\section{The 3C wavefunction and its Gamow factor}

\subsection{Premises and notation}

Two electrons move nonrelativistically, under spin-independent Coulomb forces, around a point nucleus of charge $Z\ge 1$ fixed at the origin. In atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, the Hamiltonian is
\begin{equation}
H=-\tfrac12\nabla_{\mathbf r_1}^2-\tfrac12\nabla_{\mathbf r_2}^2+V,
\qquad
V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{1}{|\mathbf r_1-\mathbf r_2|}.
\end{equation}
We construct the final state of an ionizing collision, in which the electrons leave with nonzero momenta $\mathbf k_1\ne\mathbf k_2$ and total energy $E=(k_1^2+k_2^2)/2$. As a final state it is taken with incoming scattered waves.

The indices $j=1,2$ label the electron--nucleus pairs and $j=3$ the electron--electron pair, with
\begin{equation}
\mathbf r_3=\mathbf r_1-\mathbf r_2,
\qquad
\mathbf k_3=\tfrac12(\mathbf k_1-\mathbf k_2).
\end{equation}
The reduced masses are $\mu_1=\mu_2=1$, $\mu_3=1/2$ and the charge products are $q_1=q_2=-Z$, $q_3=1$, so that $V=\sum_j q_j/r_j$. The Sommerfeld parameters $\eta_j=\mu_jq_j/k_j$ are
\begin{equation}
\eta_1=-\frac{Z}{k_1},\qquad
\eta_2=-\frac{Z}{k_2},\qquad
\eta_3\equiv a=\frac{1}{|\mathbf k_1-\mathbf k_2|}.
\label{eq:3c-eta}
\end{equation}
To each pair belongs a parabolic variable
\begin{equation}
s_j=k_jr_j+\mathbf k_j\cdot\mathbf r_j,
\qquad 0\le s_j\le 2k_jr_j .
\end{equation}
A gradient without subscript acts on the pair coordinate of the function that follows it. With the index dropped, direct differentiation gives
\begin{equation}
\nabla s=k\hat{\mathbf r}+\mathbf k,\qquad
|\nabla s|^2=\frac{2ks}{r},\qquad
\nabla^2s=\frac{2k}{r},\qquad
\mathbf k\cdot\nabla s=\frac{ks}{r}.
\label{eq:3c-geom}
\end{equation}
Let $P=(2\pi)^{-3}\exp(i\mathbf k_1\cdot\mathbf r_1+i\mathbf k_2\cdot\mathbf r_2)$ be the product of two plane waves. Its kinetic energy is $E$, so for any smooth $f(\mathbf r_1,\mathbf r_2)$
\begin{equation}
(H-E)Pf=P\Big[-\tfrac12\nabla_{\mathbf r_1}^2-\tfrac12\nabla_{\mathbf r_2}^2
-i\mathbf k_1\cdot\nabla_{\mathbf r_1}-i\mathbf k_2\cdot\nabla_{\mathbf r_2}+V\Big]f .
\label{eq:3c-reduced}
\end{equation}

\subsection{The Redmond condition}

The asymptotic region is defined by scaling a fixed configuration by a factor $\rho\to\infty$ at fixed momenta. We require that all three $r_j$ be nonzero and that no $\mathbf r_j$ be antiparallel to its $\mathbf k_j$. Every $r_j$ and every $s_j$ then grows in proportion to $\rho$.

For $f=1$ the right side of Eq.~\eqref{eq:3c-reduced} is $PV$, which falls as $1/\rho$. To cancel this term, put $f=e^{i\phi}$, with a phase whose first and second derivatives are of order $\rho^{-1}$ and $\rho^{-2}$. The terms of order $1/\rho$ cancel if
\begin{equation}
(\mathbf k_1\cdot\nabla_{\mathbf r_1}+\mathbf k_2\cdot\nabla_{\mathbf r_2})\phi=-V .
\end{equation}
On a function of $\mathbf r_j$ alone the operator on the left acts as $\mathbf k_j\cdot\nabla/\mu_j$; for $j=3$ this follows from $\mathbf k_1-\mathbf k_2=2\mathbf k_3$. By Eq.~\eqref{eq:3c-geom} it turns $\eta_j\ln s_j$ into $\eta_jk_j/(\mu_jr_j)=q_j/r_j$. Hence $\phi=-\sum_j\eta_j\ln s_j$ is a solution. The Redmond condition is the requirement that the wavefunction carry this phase:
\begin{equation}
\frac{\Psi}{P\exp\big(-i\sum_{j=1}^3\eta_j\ln s_j\big)}\longrightarrow 1
\qquad(\rho\to\infty).
\label{eq:3c-redmond}
\end{equation}

\subsection{The two-body distortion factor}

An isolated pair has a Coulomb wave $e^{i\mathbf k\cdot\mathbf r}D$ of energy $k^2/(2\mu)$ if
\begin{equation}
\mathcal L D\equiv\Big[-\frac{\nabla^2}{2\mu}-\frac{i}{\mu}\,\mathbf k\cdot\nabla+\frac{q}{r}\Big]D=0 .
\label{eq:3c-pair}
\end{equation}
For $D=D(s)$, the chain rule and Eq.~\eqref{eq:3c-geom} give
\begin{equation}
\mathcal L D=-\frac{k}{\mu r}\big[sD''+(1+is)D'-\eta D\big].
\end{equation}
With $z=-is$ the bracket vanishes when $zD_{zz}+(1-z)D_z-i\eta D=0$, which is Kummer's equation. The solution regular at $s=0$ is
\begin{equation}
D(s)=N\,M(i\eta,1,-is),\qquad
M(b,c,z)=\sum_{n=0}^\infty\frac{(b)_n}{(c)_n}\frac{z^n}{n!},
\label{eq:3c-kummer}
\end{equation}
where $(b)_n=b(b+1)\cdots(b+n-1)$ and $N$ is a constant.

To fix $N$ we use the large-argument expansion of Kummer's function at fixed $b$ and $c$, with $\arg z=-\pi/2$ and $\arg(-z)=\pi/2$:
\begin{equation}
\frac{M(b,c,z)}{\Gamma(c)}=
\frac{(-z)^{-b}}{\Gamma(c-b)}\Big[1-\frac{b(b-c+1)}{z}+O(z^{-2})\Big]
+\frac{e^zz^{b-c}}{\Gamma(b)}\big[1+O(z^{-1})\big].
\label{eq:3c-large}
\end{equation}
For $b=i\eta$ and $c=1$ the leading term is $e^{\pi\eta/2}s^{-i\eta}/\Gamma(1-i\eta)$. The choice
\begin{equation}
N(\eta)=e^{-\pi\eta/2}\,\Gamma(1-i\eta)
\label{eq:3c-norm}
\end{equation}
therefore makes it equal to $s^{-i\eta}$. Writing $\delta=\arg\Gamma(1+i\eta)$ and using $\Gamma(1+i\eta)=i\eta\,\Gamma(i\eta)$, we obtain
\begin{equation}
D=s^{-i\eta}\Big(1+\frac{i\eta^2}{s}\Big)
-\frac{\eta}{s}\,e^{-2i\delta}s^{i\eta}e^{-is}+O(s^{-2}).
\label{eq:3c-Dasym}
\end{equation}
Since $e^{i\mathbf k\cdot\mathbf r}e^{-is}=e^{-ikr}$, the second term is an incoming spherical wave, as required. Differentiating the series \eqref{eq:3c-kummer} term by term and applying Eq.~\eqref{eq:3c-large} again gives
\begin{equation}
D'=N\eta\,M(1+i\eta,2,-is)
=-\frac{i\eta}{s}\big[s^{-i\eta}-e^{-2i\delta}s^{i\eta}e^{-is}\big]+O(s^{-2}).
\label{eq:3c-Dprime}
\end{equation}
Thus $|D'|\le 2|\eta|/s+O(s^{-2})$.

\subsection{The product of three factors}

The 3C wavefunction of Brauner, Briggs and Klar assigns one distortion factor to each pair:
\begin{equation}
\Psi_{\mathrm{3C}}=P\,D_1D_2D_3,\qquad
D_j=N(\eta_j)\,M(i\eta_j,1,-is_j).
\label{eq:3c-psi}
\end{equation}
By Eq.~\eqref{eq:3c-Dasym}, $D_j=\exp(-i\eta_j\ln s_j)+O(1/\rho)$ in the asymptotic region. The product therefore satisfies the Redmond condition \eqref{eq:3c-redmond}, with corrections of order $1/\rho$.

To insert $\Psi_{\mathrm{3C}}$ in the Schr\"odinger equation, note that $\nabla_{\mathbf r_1}D_3=\nabla D_3$ and $\nabla_{\mathbf r_2}D_3=-\nabla D_3$. For $f=D_1D_2D_3$ the product rule gives
\begin{equation}
\begin{aligned}
\nabla_{\mathbf r_1}^2f&=D_2\big(D_3\nabla^2D_1+2\nabla D_1\cdot\nabla D_3+D_1\nabla^2D_3\big),\\
\nabla_{\mathbf r_2}^2f&=D_1\big(D_3\nabla^2D_2-2\nabla D_2\cdot\nabla D_3+D_2\nabla^2D_3\big).
\end{aligned}
\end{equation}
In Eq.~\eqref{eq:3c-reduced} the two terms in $\nabla^2D_3$ add to $-\nabla^2D_3$, and the momentum terms acting on $D_3$ add to $-2i\mathbf k_3\cdot\nabla D_3$. These are the derivative terms of Eq.~\eqref{eq:3c-pair} for $\mu_3=1/2$. Collecting terms,
\begin{equation}
\begin{aligned}
P^{-1}(H-E)\Psi_{\mathrm{3C}}={}&D_2D_3\,\mathcal L_1D_1+D_1D_3\,\mathcal L_2D_2+D_1D_2\,\mathcal L_3D_3\\
&+(D_1\nabla D_2-D_2\nabla D_1)\cdot\nabla D_3 .
\end{aligned}
\end{equation}
Each $\mathcal L_jD_j$ vanishes by construction. Wherever the $D_j$ are nonzero, the result is
\begin{equation}
(H-E)\Psi_{\mathrm{3C}}=W\Psi_{\mathrm{3C}},\qquad
W=\Big(\frac{\nabla D_2}{D_2}-\frac{\nabla D_1}{D_1}\Big)\cdot\frac{\nabla D_3}{D_3}.
\label{eq:3c-W}
\end{equation}
The 3C approximation consists in dropping these gradient cross terms. Because $|\nabla s_j|\le 2k_j$, Eq.~\eqref{eq:3c-Dprime} makes each $\nabla D_j$ of order $1/\rho$, while $|D_j|\to1$. Hence $W=O(\rho^{-2})$ in the asymptotic region, one order higher in $1/\rho$ than the Coulomb potentials.

\subsection{The Gamow factor}

At zero pair separation $M=1$ and $D=N$. The reflection formula of the gamma function gives $|\Gamma(1-i\eta)|^2=\pi\eta/\sinh\pi\eta$ for real $\eta$, and Eq.~\eqref{eq:3c-norm} yields the Gamow factor
\begin{equation}
G(\eta)\equiv|N(\eta)|^2=\frac{\pi\eta\,e^{-\pi\eta}}{\sinh\pi\eta}=\frac{2\pi\eta}{e^{2\pi\eta}-1}.
\label{eq:3c-G}
\end{equation}
With $G_j=G(\eta_j)$, the squared modulus of any matrix element of $\Psi_{\mathrm{3C}}$ contains the constant factor $G_1G_2G_3$. Its electron--electron part is
\begin{equation}
G_3=\frac{2\pi a}{e^{2\pi a}-1},\qquad a=\frac{1}{|\mathbf k_1-\mathbf k_2|}.
\label{eq:3c-Gee}
\end{equation}
Two identities follow from Eq.~\eqref{eq:3c-G}:
\begin{equation}
\frac{1}{G(\eta)}=\int_0^1e^{2\pi\eta u}\,du,\qquad
G(-\eta)=G(\eta)+2\pi\eta .
\label{eq:3c-Gid}
\end{equation}
The first shows that $G$ decreases monotonically and that $G(0)=1$, so $G_3<1$. The second then gives $k_jG_j\le k_j+2\pi Z$ for $j=1,2$.

To carry the behaviour of $G_3$ over to the wavefunction, we bound the Kummer functions. For integers $l\ge0$ we have $|i\eta+l|\le(1+|\eta|)(l+1)$, so $|(i\eta)_n|\le(1+|\eta|)^n\,n!$. The series \eqref{eq:3c-kummer} then gives
\begin{equation}
|M(i\eta_j,1,-is_j)|\le e^{(1+|\eta_j|)s_j}\le e^{2(k_j+\mu_j|q_j|)r_j},
\end{equation}
which stays finite as $k_j\to0$. The momenta obey
\begin{equation}
2k_3=|\mathbf k_1-\mathbf k_2|\le k_1+k_2\le\sqrt{2(k_1^2+k_2^2)}=2\sqrt E .
\label{eq:3c-kmax}
\end{equation}
In any region $r_1,r_2\le R$, where $r_3\le2R$, it follows that
\begin{equation}
|\Psi_{\mathrm{3C}}|^2\le(2\pi)^{-6}\,G_1G_2G_3\,\exp\big[4R(4\sqrt E+2Z+1)\big].
\label{eq:3c-bound}
\end{equation}

\subsection{Parallel emission and threshold}

For parallel emission at equal energies, $\mathbf k_1-\mathbf k_2\to0$ at fixed $E>0$. Then $a\to\infty$ and $G_3\sim2\pi a\,e^{-2\pi a}\to0$, while $G_1$ and $G_2$ stay finite. By Eq.~\eqref{eq:3c-bound}, $\Psi_{\mathrm{3C}}$ tends to zero uniformly in every bounded region.

For arbitrary angles and energy sharing, Eq.~\eqref{eq:3c-kmax} gives $a\ge1/(2\sqrt E)$, with equality at $\mathbf k_2=-\mathbf k_1$. Since $G$ decreases,
\begin{equation}
G_3\le\frac{\pi/\sqrt E}{e^{\pi/\sqrt E}-1}.
\label{eq:3c-Gmax}
\end{equation}
Assume now that the ionization amplitude is an overlap $T=\int\Psi_{\mathrm{3C}}^*S\,d^3r_1\,d^3r_2$ with a source $S$ that vanishes outside a fixed region $r_1,r_2\le R$, and that $\int|S|\,d^3r_1\,d^3r_2$ stays bounded as $E\to0$. Equation~\eqref{eq:3c-bound} then bounds $|T|^2$ near threshold by a constant times $G_1G_2G_3$. This product is symmetric under $\mathbf k_1\leftrightarrow\mathbf k_2$, so a bound of the same form holds for the singlet and triplet combinations of direct and exchange amplitudes.

The incident flux tends to a nonzero constant at threshold. With $E_1=k_1^2/2$, the total cross section therefore obeys
\begin{equation}
\begin{aligned}
\sigma_{\mathrm{3C}}&\propto\int_0^EdE_1\int d\Omega_1\,d\Omega_2\;k_1k_2|T|^2\\
&\le C\,E\,\big(\sqrt{2E}+2\pi Z\big)^2\,\frac{\pi/\sqrt E}{e^{\pi/\sqrt E}-1}
=O\big(\sqrt E\,e^{-\pi/\sqrt E}\big),
\end{aligned}
\end{equation}
where $C$ is independent of $E$, and Eq.~\eqref{eq:3c-Gmax} and the bound on $k_jG_j$ have been used. Wannier's law for the escape of two electrons from a charge $Z$ states that, as $E\to0^+$,
\begin{equation}
\sigma\propto E^m,\qquad m=\frac14\left(\sqrt{\frac{100Z-9}{4Z-1}}-1\right),
\end{equation}
with $m=1.127$ for $Z=1$. Since $e^{-\pi/\sqrt E}$ vanishes faster than any power of $E$, the ratio $\sigma_{\mathrm{3C}}/E^m$ tends to zero. For a confined source the 3C cross section is thus exponentially too small at threshold.

\subsection{Numerical illustration}

Consider the ionization of ground-state hydrogen ($Z=1$) in coplanar asymmetric geometry, with an incident energy of 250 eV and an ejected energy of 5 eV. The binding energy is $1/2$ in atomic units, or 13.6 eV, which leaves 231.4 eV to the fast electron. In atomic units $k_1=4.12$ and $k_2=0.606$. Equations~\eqref{eq:3c-eta} and \eqref{eq:3c-G} give $\eta_1=-0.242$, $\eta_2=-1.65$, $G_1=1.95$ and $G_2=10.4$, independent of direction. If $\theta$ is the angle between the two outgoing momenta in the scattering plane, then
\begin{equation}
a=\big(k_1^2+k_2^2-2k_1k_2\cos\theta\big)^{-1/2},
\end{equation}
and Eq.~\eqref{eq:3c-Gee} gives the following values.
\begin{center}
\begin{tabular}{rccc}
\hline
$\theta$ (degrees) & $a$ & $G_3$ & $G_1G_2G_3$\\
\hline
0 & 0.284 & 0.360 & 7.26\\
45 & 0.269 & 0.383 & 7.73\\
90 & 0.240 & 0.429 & 8.66\\
135 & 0.219 & 0.466 & 9.40\\
180 & 0.211 & 0.479 & 9.67\\
\hline
\end{tabular}
\end{center}
The electron--electron factor is below $1/2$ at every angle. It weights antiparallel emission more strongly than parallel emission by a factor of 1.33, and it stays nonzero at $\theta=0$ because $k_1\ne k_2$.

The Gamow factor $G_3$ is plotted against $\theta$ at the same incident energy of 250 eV, for ejected energies from 5 eV up to equal sharing at 118.2 eV. As the two energies approach each other the suppression of parallel emission deepens, and at equal sharing $G_3$ vanishes as $\theta\to0$. No curve exceeds the bound of Eq.~\eqref{eq:3c-Gmax}, here 0.560, which is reached only for antiparallel emission at equal energies.

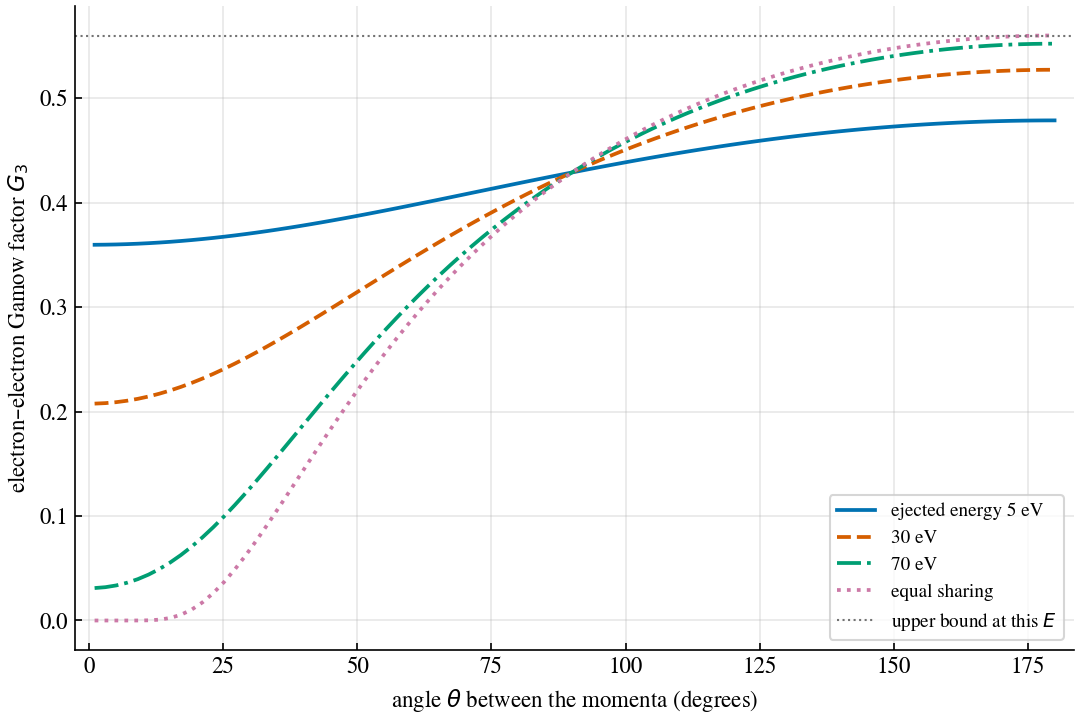

For the cross term, take perpendicular emission and the free-flight configuration $\mathbf r_1=\mathbf k_1t$, $\mathbf r_2=\mathbf k_2t$. There $s_1=2k_1^2t$, $s_2=2k_2^2t$, $s_3=t/a^2$ and $\nabla s_j=2\mathbf k_j$, so Eq.~\eqref{eq:3c-W} becomes
\begin{equation}
W=-2\Big(k_1^2\frac{D_1'}{D_1}+k_2^2\frac{D_2'}{D_2}\Big)\frac{D_3'}{D_3},
\qquad
V=\frac{\eta_1+\eta_2+a}{t}.
\end{equation}
By Eq.~\eqref{eq:3c-Dprime}, $t^2|W|$ is bounded at large $t$ by $4a^3(|\eta_1|+|\eta_2|)=0.105$, up to terms of order $1/t$, while $tV=-1.65$. At $t=100$ atomic units this leading-order bound on $|W|$ amounts to 0.063\% of $|V|$.